Rayleigh-quotient iteration finds an eigenvector by solving $(A-s)w=v$ repeatedly, updating the shift $s$ after each solve. Here $A$ is a symmetric 6 × 6 model matrix, and the run settles on the eigenvalue 1.32316, the target. The next eigenvalue up lies a gap $g=0.5183$ higher. Each solve divides every eigenvector's component by its eigenvalue's distance from $s$. With the shift a distance $d$ below the target, the neighbour's amplitude relative to the target's is therefore multiplied by

$$\frac{d}{g+d}.$$

A small factor means a good clean-up. How far out can you replace it by the simpler $d/g$?

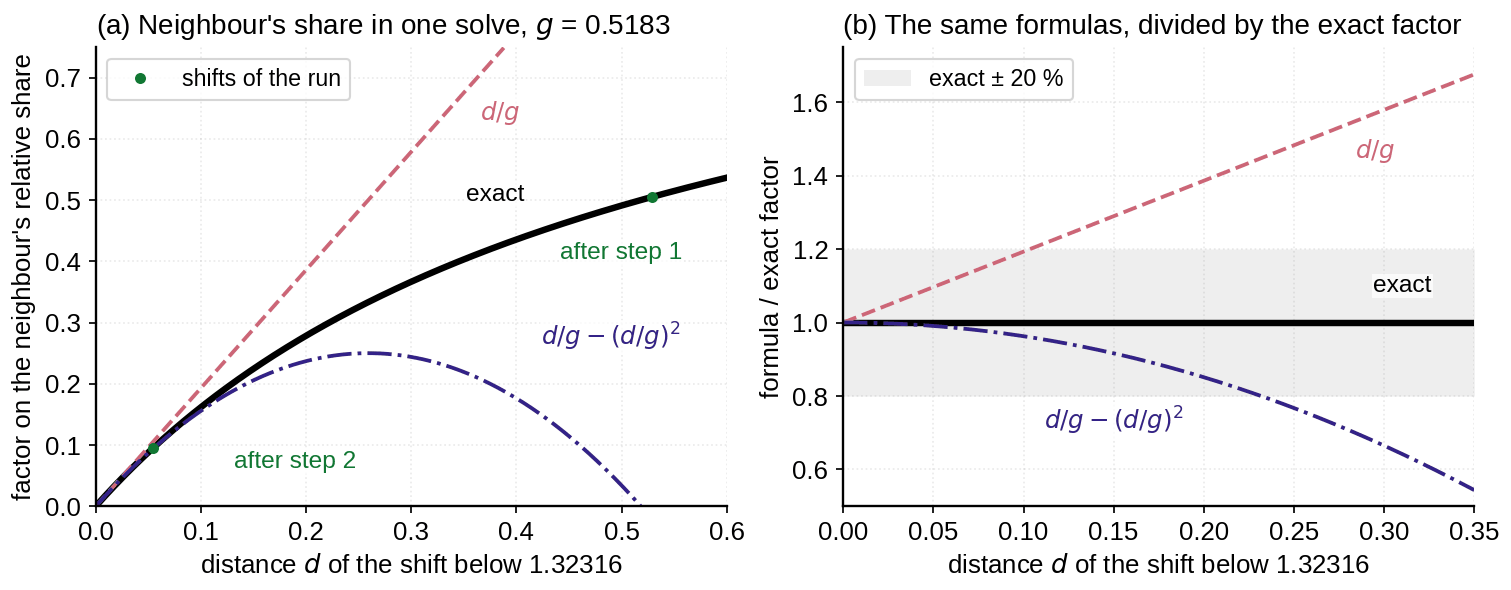

**1. Use panel (a) to find the working points.** The black curve is the exact factor. The green dots mark shifts produced by the run, each used in the following solve. Read the height of the right-hand dot: that is what remains of the neighbour's relative share after one solve with that shift. Then drop down from the left-hand dot to read its $d$, and keep that value for step 3.

**2. Use panel (b) to judge the formulas.** All three curves in (a) meet at the origin, so small gaps between them say little about percentage error. Panel (b) divides by the exact factor, which turns the black curve into a level line at 1. Choose a tolerance, here the grey ±20 % band, and follow the dashed line until it leaves through the top. This happens just beyond $d=0.10$.

The algebra agrees:

$$\frac{d/g}{d/(g+d)}=1+\frac dg,$$

so the limit is $d=0.2g=0.2\times0.5183\approx0.104$.

This also gives you an error estimate for free: the number $d/g$ is its own fractional error. If the formula returns 0.1, it is 10 % too large.

**3. Carry the working point across.** Find the $d$ from the left-hand dot on the axis of (b) and go up to the dashed line. You land about halfway between the black line and the top of the band, so $d/g$ is good enough for that solve.

**4. Ask what a correction buys.** The dash-dotted formula adds a second term, and its ratio to the exact factor is $1-(d/g)^2$. Find where it leaves the band through the bottom: the usable range has grown by a factor of $\sqrt5\approx2.2$.

The gain has an end, though. Back in (a), the dash-dotted curve falls to zero at $d=g$, just before the right-hand dot. There both formulas are wrong by 100 %, one too low and the other too high. Beyond it, the extra term makes the error larger.

**The range to remember:** for shifts below the target, use $d/g$ up to $d\approx0.10$ here, or one fifth of the gap, if 20 % accuracy is enough. For 5 %, stop at one twentieth of the gap.